# Buried and surface amorphous layers from a Gaussian damage profile

In the threshold model of amorphisation, an implanted crystal is amorphous wherever the energy deposited in atomic motion, per unit volume, has reached a fixed value. For a Gaussian damage profile the amorphous region first appears at the peak of the profile, at a dose $\Phi_m$. It then widens symmetrically as a buried layer. At a second dose $\Phi_s$ it reaches the surface, and its thickness is then twice the depth of the peak.

## 1. Conventions and premises

The target fills the half-space $x\ge 0$, and the depth $x$ is measured from the surface along the inward normal. The dose $\Phi$ is the number of ions that have entered the target per unit area of surface.

The damage profile $F_D(x)$ is the mean energy per unit depth that one ion, together with all the recoils it produces, leaves in atomic motion at depth $x$. Energy passed to electrons is not counted. The profile has the dimension of energy per length. The accumulated damage energy per unit volume is written $e(x)$, and $\ln$ is the natural logarithm.

The results below hold under four premises.

- **P1, planar geometry.** Ions of one species, energy and direction enter uniformly over the surface. The energy density is averaged over planes parallel to the surface and is a continuous function of depth. There is no sputtering or swelling, so the surface and the depth scale stay fixed.
- **P2, additivity.** Every ion contributes the same mean profile $F_D(x)$, whatever damage is already present. The contributions add, and the accumulated damage is neither removed by annealing nor moved by diffusion.
- **P3, Gaussian profile.** Inside the target the profile is a Gaussian with peak value $F_m>0$, peak depth $X_d>0$ and width $s>0$, with no added channelling tail:

$$F_D(x)=F_m\exp\left[-\frac{(x-X_d)^2}{2s^2}\right],\qquad x\ge 0. \tag{1}$$

- **P4, fixed threshold.** The target starts as a crystal. It is amorphous where $e(x)\ge e_c$ and counts as crystalline, though damaged, where $e(x)<e_c$. The threshold $e_c>0$ is an energy per volume and has the same value at every dose and every depth, including the surface.

The depth of the peak in units of the width is abbreviated as

$$a=\frac{X_d}{s}.$$

## 2. From one ion to the energy density

Take a slab of area $A$ between the depths $x$ and $x+dx$. By P1, $\Phi A$ ions enter through the surface above it. By P2, each leaves a mean energy $F_D(x)\,dx$ in the slab, and these energies add to $\Phi A\,F_D(x)\,dx$. Dividing by the slab volume $A\,dx$ gives

$$e(x)=\Phi\,F_D(x). \tag{2}$$

The dose therefore scales the profile without changing its shape.

The peak value $F_m$ is fixed by the damage energy $E_d$, defined as the mean energy that one ion leaves in atomic motion inside the target. The integral that gives $E_d$ starts at the surface. With the substitution $y=(x-X_d)/s$, the surface lies at $y=-a$, and

$$E_d=\int_0^\infty F_D(x)\,dx=F_m s\int_{-a}^{\infty}\exp(-y^2/2)\,dy .$$

We use the error function $\operatorname{erf}z=(2/\sqrt{\pi})\int_0^z\exp(-v^2)\,dv$ and its complement $\operatorname{erfc}z=1-\operatorname{erf}z$. The part of the integral from $0$ to $\infty$ equals $\sqrt{\pi/2}$. The part from $-a$ to $0$ equals $\sqrt{\pi/2}\,\operatorname{erf}(a/\sqrt2)$, because the integrand is even. Adding the two and solving for the peak value gives

$$F_m=\frac{E_d}{s\sqrt{\pi/2}\,\left[1+\operatorname{erf}(a/\sqrt2)\right]}. \tag{3}$$

For $a\to\infty$ the bracket tends to 2, and (3) becomes $F_m=E_d/(s\sqrt{2\pi})$, the normalisation of a Gaussian that is not cut off by the surface.

## 3. The threshold dose and the two boundaries

By P4 and equations (1) and (2), the material at depth $x$ is amorphous when

$$\Phi F_m\exp\left[-\frac{(x-X_d)^2}{2s^2}\right]\ge e_c. \tag{4}$$

The exponential equals 1 at $x=X_d$ and is smaller at every other depth. As the dose rises, the condition is therefore first met at the peak, when $\Phi F_m=e_c$. This defines the **threshold dose**

$$\Phi_m=\frac{e_c}{F_m}. \tag{5}$$

An energy per volume divided by an energy per length is an inverse area, as a dose must be.

To find the amorphous depths at any dose, divide (4) by $e_c$ and multiply it by the reciprocal of the exponential. Both factors are positive, so the direction of the inequality is kept:

$$\frac{\Phi}{\Phi_m}\ge\exp\left[\frac{(x-X_d)^2}{2s^2}\right].$$

The logarithm is an increasing function, so this is equivalent to

$$(x-X_d)^2\le 2s^2\ln\frac{\Phi}{\Phi_m}. \tag{6}$$

For $\Phi<\Phi_m$ the right side is negative, and no depth satisfies (6). For $\Phi=\Phi_m$ it is zero, and the solution is the single plane $x=X_d$. For $\Phi>\Phi_m$ it is positive, and taking the square root gives $|x-X_d|\le su$, where

$$u=\sqrt{2\ln\frac{\Phi}{\Phi_m}} \tag{7}$$

is the reduced half-width. The solutions of (6) thus form one interval, $x_-\le x\le x_+$, with the **boundaries**

$$\boxed{\,x_\pm=X_d\pm s\sqrt{2\ln\frac{\Phi}{\Phi_m}}\,} \tag{8}$$

The amorphous region is the part of this interval that lies in the target. It runs from $\max(0,x_-)$ to $x_+$. Because it is a single interval, it encloses no crystalline layer.

## 4. The dose at which the layer reaches the surface

While $x_->0$ the layer is buried under a crystalline cap of thickness $x_-$. By (7), $u$ increases with dose, so the cap shrinks steadily. It vanishes when $x_-=0$, that is, when $su=X_d$ or $u=a$. Squaring this condition gives $2\ln(\Phi/\Phi_m)=X_d^2/s^2$, and solving for the dose gives the **surface dose**

$$\boxed{\,\Phi_s=\Phi_m\exp\left(\frac{X_d^2}{2s^2}\right)\,} \tag{9}$$

The same value follows from P4 applied directly at the surface. There $F_D(0)=F_m\exp(-a^2/2)$, and the condition $\Phi F_D(0)=e_c$ reproduces (9).

At $\Phi=\Phi_s$ the deep boundary lies at $x_+=X_d+sa=2X_d$, the mirror image of the surface in the peak. Above $\Phi_s$ the root $x_-$ is negative and lies outside the target, so the layer is bounded by the surface and by a single interface at $x_+$. With $w$ for the amorphous thickness, there are three regimes.

| Dose | Structure, from the surface inward | Thickness $w$ |
|---|---|---|
| $\Phi<\Phi_m$ | damaged crystal | $0$ |
| $\Phi_m\le\Phi<\Phi_s$ | crystalline cap, buried amorphous layer, crystal | $2su$ |
| $\Phi\ge\Phi_s$ | amorphous surface layer, crystal | $X_d+su$ |

Both expressions for $w$ give $2X_d$ at $u=a$, so the thickness is continuous at $\Phi_s$. Since $u\ge a$ in the third regime, **a continuous surface layer is at least $2X_d$ thick**. A thinner one requires a profile with a shallower peak.

The ratio $\Phi_s/\Phi_m=\exp(a^2/2)$ measures the range of doses that give a buried layer. It is set by the shape parameter $a$ and contains neither $e_c$ nor $E_d$. At fixed $X_d$ and $s$, equations (3), (5) and (9) make both doses proportional to $e_c/E_d$.

## 5. How the boundaries move with dose

Differentiating $u^2=2\ln(\Phi/\Phi_m)$ gives $u\,du=d\ln\Phi$. For $\Phi>\Phi_m$, equation (8) then yields

$$\frac{dx_\pm}{d\ln\Phi}=\pm\frac{s}{u}. \tag{10}$$

A given fractional increase in dose therefore moves the boundaries less as the dose grows. Since (4) contains $\Phi$ and $e_c$ through their ratio, raising the threshold by some factor has the same effect as lowering the dose by that factor.

**Onset.** Write $\Phi=\Phi_m(1+\delta)$. Because $\ln(1+\delta)/\delta\to1$ as $\delta\to0$, the thickness obeys $w/\sqrt{\delta}\to2\sqrt2\,s$. The buried layer opens as the square root of the excess dose.

**Closing of the cap.** The product of the two roots (8) is $X_d^2-s^2u^2$. By (9), $X_d^2=2s^2\ln(\Phi_s/\Phi_m)$, and subtracting $s^2u^2=2s^2\ln(\Phi/\Phi_m)$ leaves

$$x_+x_-=2s^2\ln\frac{\Phi_s}{\Phi}. \tag{11}$$

As $\Phi$ rises to $\Phi_s$, $x_+$ tends to $2X_d$, so the ratio $x_-/\ln(\Phi_s/\Phi)$ tends to $s^2/X_d$. The cap closes linearly in the logarithm of the dose.

**Change of slope.** Just below $\Phi_s$ two interfaces move, and (10) with $u=a$ gives $dw/d\ln\Phi=2s^2/X_d$. Just above $\Phi_s$ one interface moves, and the slope is $s^2/X_d$. The growth rate of the thickness halves when the layer reaches the surface.

**Recovering the parameters.** For a buried layer, (8) gives $X_d=(x_++x_-)/2$ and $w^2=8s^2\ln(\Phi/\Phi_m)$. Let $w_1$ and $w_2$ be the thicknesses of two buried layers at doses $\Phi_1<\Phi_2$. Subtracting their squares eliminates $\Phi_m$ and gives $s$, and either layer then gives $\Phi_m$:

$$s^2=\frac{w_2^2-w_1^2}{8\ln(\Phi_2/\Phi_1)},\qquad \Phi_m=\Phi_1\exp\left(-\frac{w_1^2}{8s^2}\right). \tag{12}$$

The boundaries of two buried layers thus determine $\Phi_s$ through (9), without separate knowledge of $e_c$ and $F_m$.

## 6. Choosing the dose for a continuous layer

Suppose the target must be amorphous from the surface to at least a depth $d$. This requires both $x_-\le0$ and $x_+\ge d$, which read $su\ge X_d$ and $su\ge d-X_d$. The larger of the two right sides decides, and inverting (7) gives the least sufficient dose:

$$\Phi_{\rm req}=\Phi_m\exp\left[\frac{\left(\max(X_d,\;d-X_d)\right)^2}{2s^2}\right]. \tag{13}$$

For $d\le2X_d$ the surface sets the requirement, and $\Phi_{\rm req}=\Phi_s$. For $d>2X_d$ the deep boundary sets it, and $\Phi_{\rm req}>\Phi_s$.

Now let the delivered dose lie anywhere between $(1-\eta)\Phi_0$ and $(1+\eta)\Phi_0$, where $\Phi_0$ is the nominal dose and $0<\eta<1$ is the fractional tolerance. The amorphous interval grows with dose, so the requirement is met over the whole range if it is met at the low end:

$$\Phi_0\ge\frac{\Phi_{\rm req}}{1-\eta}. \tag{14}$$

Let $u_{\rm lo}$ and $u_{\rm hi}$ be the values of (7) at the two ends of the range. The interface depth varies over $\Delta x_+=s(u_{\rm hi}-u_{\rm lo})$. By (7), $u_{\rm hi}^2-u_{\rm lo}^2=2\ln[(1+\eta)/(1-\eta)]$, and dividing by $u_{\rm hi}+u_{\rm lo}$ gives

$$\Delta x_+=\frac{2s}{u_{\rm hi}+u_{\rm lo}}\ln\frac{1+\eta}{1-\eta}<\frac{s^2}{X_d}\ln\frac{1+\eta}{1-\eta}. \tag{15}$$

The inequality holds because (14) ensures $u_{\rm hi}>u_{\rm lo}\ge a$. The bound on the right applies at every nominal dose that satisfies (14).

## 7. Damage left below the layer

The crystal below $x_+$ has received damage energy at a density less than $e_c$. To find the total, put $x=x_++st$ with $t\ge0$, so that $(x-X_d)/s=u+t$. The boundary condition $\Phi F_m\exp(-u^2/2)=e_c$ removes the prefactor in (2) and leaves

$$e(x)=e_c\exp\left(-ut-\frac{t^2}{2}\right).$$

The damage energy per unit area below the interface is the integral of this density over depth. Completing the square, $-ut-t^2/2=u^2/2-(t+u)^2/2$, gives

$$Q=e_c s\int_0^\infty\exp\left(-ut-\frac{t^2}{2}\right)dt=e_c s\sqrt{\frac{\pi}{2}}\,\exp\left(\frac{u^2}{2}\right)\operatorname{erfc}\left(\frac{u}{\sqrt2}\right). \tag{16}$$

At each $t>0$ the integrand decreases as $u$ grows. Hence, above $\Phi_m$, **$Q$ falls as the dose rises**, although the total deposited energy per area, $\Phi E_d$, increases. Dropping the term $t^2/2$ enlarges the integrand and gives the bound $Q<e_cs/u$.

Equations (3), (5) and (7) give $\Phi E_d=e_cs\sqrt{\pi/2}\,\exp(u^2/2)\,[1+\operatorname{erf}(a/\sqrt2)]$. The share of the damage energy that lies below the interface is therefore

$$\frac{Q}{\Phi E_d}=\frac{\operatorname{erfc}(u/\sqrt2)}{1+\operatorname{erf}(a/\sqrt2)}. \tag{17}$$

## 8. Numerical illustration: 200 keV Ge into Si

A Ge implant at 200 keV is to make a Si target amorphous from the surface to at least $d$ = 200 nm, with a dose tolerance $\eta$ = 0.05. We represent the implant by a model that obeys P1 to P4 and has the following assumed parameters. All the results in this section belong to that model and are not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Damage energy per ion, $E_d$ | 120 keV |
| Depth of the damage peak, $X_d$ | 90 nm |
| Width of the profile, $s$ | 50 nm |
| Threshold energy density, $e_c$ | 6.0 × 10²³ eV/cm³ |

**Characteristic doses.** The shape parameter is $a$ = 1.8, and the bracket in (3) equals 1.93. The peak of the profile is then $F_m$ = 993 eV/nm. By (5), a buried layer appears at $\Phi_m$ = 6.04 × 10¹³ cm⁻². By (9), it reaches the surface at a dose 5.05 times as large, $\Phi_s$ = 3.05 × 10¹⁴ cm⁻².

**Growth of the layer.** Equations (7) and (8) give the following sequence.

| Dose (cm⁻²) | $u$ | Top of layer (nm) | Bottom of layer (nm) | $w$ (nm) | State |
|---|---|---|---|---|---|
| 5.00 × 10¹³ | – | – | – | 0 | no amorphous layer |
| 1.00 × 10¹⁴ | 1.00 | 39.8 | 140.2 | 100.4 | buried layer |
| 2.00 × 10¹⁴ | 1.55 | 12.6 | 167.4 | 154.7 | buried layer |
| 3.05 × 10¹⁴ | 1.80 | 0 | 180.0 | 180.0 | cap has just closed |
| 8.00 × 10¹⁴ | 2.27 | 0 | 203.7 | 203.7 | surface layer |
| 2.00 × 10¹⁵ | 2.65 | 0 | 222.3 | 222.3 | surface layer |

**Choice of dose.** The required depth exceeds $2X_d$ = 180 nm, so the deep boundary sets the dose. Equation (13) gives $\Phi_{\rm req}$ = 6.79 × 10¹⁴ cm⁻², and (14) requires a nominal dose of at least 7.15 × 10¹⁴ cm⁻². We choose $\Phi_0$ = 8.0 × 10¹⁴ cm⁻², which meets this condition. At this dose the energy density at the surface is $\Phi_0/\Phi_s$ = 2.62 times the threshold.

Compared with the top of the layer, which reaches the surface at $\Phi_s$, the bottom needs a dose 2.2 times as large to reach the required depth $d$. The plot shows both boundaries from (8) against dose for $X_d$ = 90 nm, $s$ = 50 nm and $\Phi_m$ = 6.04 × 10¹³ cm⁻², with the amorphous material lying between the curves. They open symmetrically about $X_d$ at $\Phi_m$, and above $\Phi_s$ only the bottom moves, ever more slowly on the logarithmic dose scale.

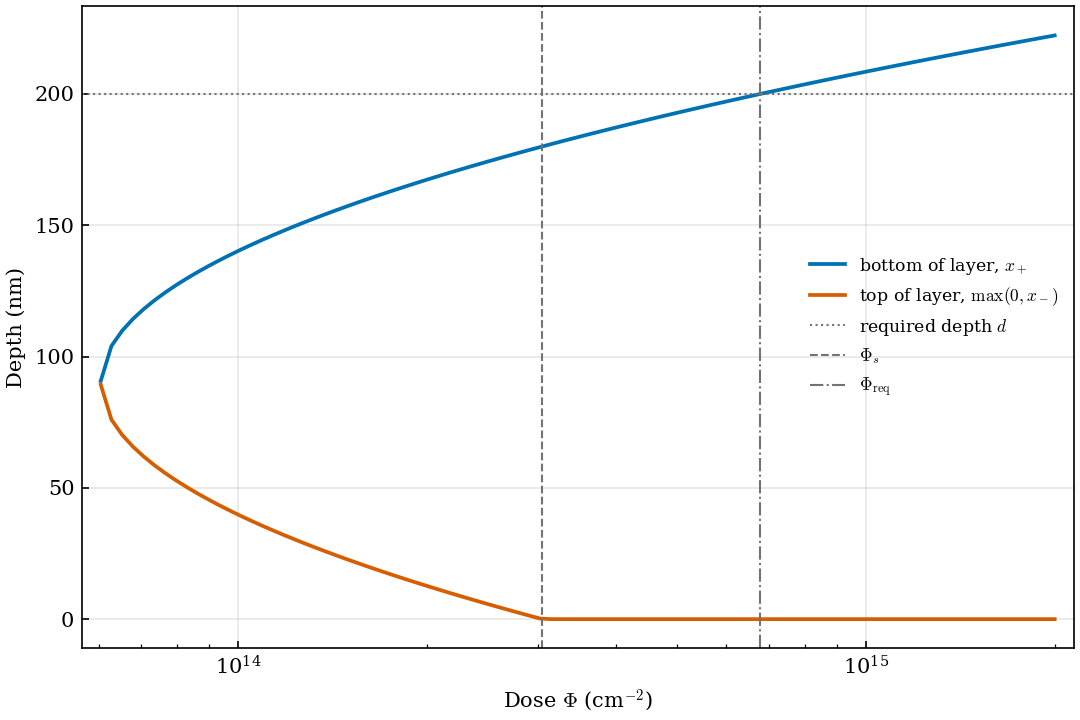

**Damage below the interface.** At the nominal dose, (16) gives $Q$ = 1.15 × 10¹⁸ eV/cm², less than the 1.37 × 10¹⁸ eV/cm² found at $\Phi_s$. By (17), this is 1.2 % of the deposited damage energy.

**Resulting layer.** Over the tolerance range the interface lies between 202.5 nm and 204.7 nm. The spread is 2.2 nm, below the bound of 2.8 nm from (15). At every dose in that range the model target is continuously amorphous from the surface to beyond the required 200 nm, and at the nominal dose the layer is 204 nm thick.